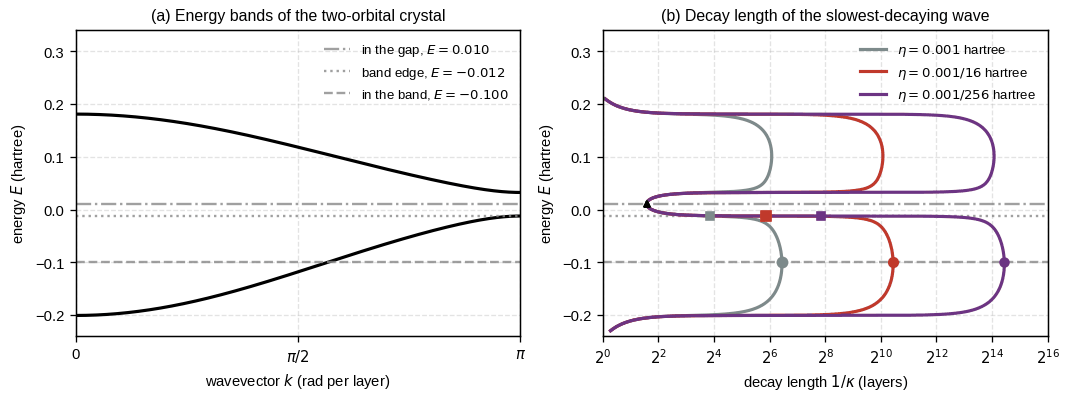

A model crystal is a stack of identical layers with two orbitals each; its parameters are round numbers, not those of a real material. Panel (a) shows the energies of its undamped waves. In panel (b), the waves are damped. The damping is set by an energy $\eta$, and the decay length $L=1/\kappa$ is the number of layers over which the amplitude of the slowest-decaying wave falls by a factor $e$. Circles, squares and triangles mark the dashed, dotted and dash-dotted energies.

## Exercise

**1.** At which of the three marked energies can an undamped wave travel through the crystal? Use both the crossings and the slopes in panel (a).

**2.** A damped wave fades in time as $e^{-\eta t/\hbar}$ while it moves at $v/\hbar$ layers per unit time, where $v=|dE/dk|$. Estimate $v$ at the dashed line and predict $L$ for $\eta=0.001$ hartree. Check your value in panel (b).

**3.** From one colour to the next, $\eta$ shrinks by a factor of 16. Write $L\propto\eta^{-p}$ and find $p$ for the circles, then for the squares.

**4.** Explain the squares' value of $p$ from the shape of the lower band near $k=\pi$. Damping replaces $E$ by $E+i\eta$, which makes $k$ complex; the size of its imaginary part is $1/L$.

**5.** What is $p$ for the triangles, and what makes the wave decay there?

**6.** Start from the grey square. By what factor must $\eta$ be reduced, staying at the band edge, to reach the decay length of the grey circle?

## Solution

**1.** Only at the dashed energy. That line cuts the lower band where the band is sloping, so the wave has a speed. The dotted line touches the band at its top, where the slope is zero: a wave exists but does not travel. The dash-dotted line meets no band, so no wave with a real $k$ exists.

**2.** The lower band passes through about $-0.118$ hartree at $k=\pi/2$ and about $-0.052$ hartree at $k=3\pi/4$. These points lie on either side of the crossing, so

$$v\approx\frac{0.066}{\pi/4}\approx0.084\ \text{hartree per radian}.$$

The amplitude lasts for a time $\hbar/\eta$, during which the wave covers

$$L=\frac{v}{\hbar}\cdot\frac{\hbar}{\eta}=\frac{v}{\eta}\approx\frac{0.084}{0.001}=84\ \text{layers}.$$

Since $84\approx2^{6.4}$, the grey circle should sit a little to the right of $2^6$, and it does. The slope of one panel has given a position in the other.

**3.** Each labelled interval on the axis of panel (b) is a factor of $2^2=4$. The circles move by two intervals per colour, a factor of 16, so $p=1$, as $L=v/\eta$ requires. The squares move by only one interval, a factor of 4. Since $4=16^{1/2}$, they have $p=\tfrac12$.

**4.** Let $q=k-\pi$. The top of the band is rounded, so close to it

$$E\approx E_{\text{edge}}-\tfrac12cq^2,$$

with $c$ the size of the curvature. Setting the energy to $E_{\text{edge}}+i\eta$ gives $q^2=-2i\eta/c$. The size of $q$ therefore grows as $\sqrt\eta$, while its direction in the complex plane stays fixed. Its imaginary part also grows as $\sqrt\eta$, and $L\propto\eta^{-1/2}$. Where the band has a slope, energy changes in proportion to $k$ and $p=1$; where it is flat and curved, the square takes over and $p$ is halved.

**5.** Only one triangle is visible because all three lie on top of one another: $p=0$ to the accuracy of the drawing. The decay comes from the gap itself. With no real $k$ available, the wave dies out within a few layers even when the damping is negligible.

**6.** The grey square lies near $2^{3.8}$ and the grey circle near $2^{6.4}$, so $L$ must grow by about $2^{2.6}$. At the edge $L\propto\eta^{-1/2}$, so $\eta$ must fall by the square of this:

$$\left(2^{2.6}\right)^2=2^{5.2}\approx37.$$

The panel confirms the range: a reduction by 16 (red square) falls short of the grey circle, and one by 256 (purple square) overshoots it.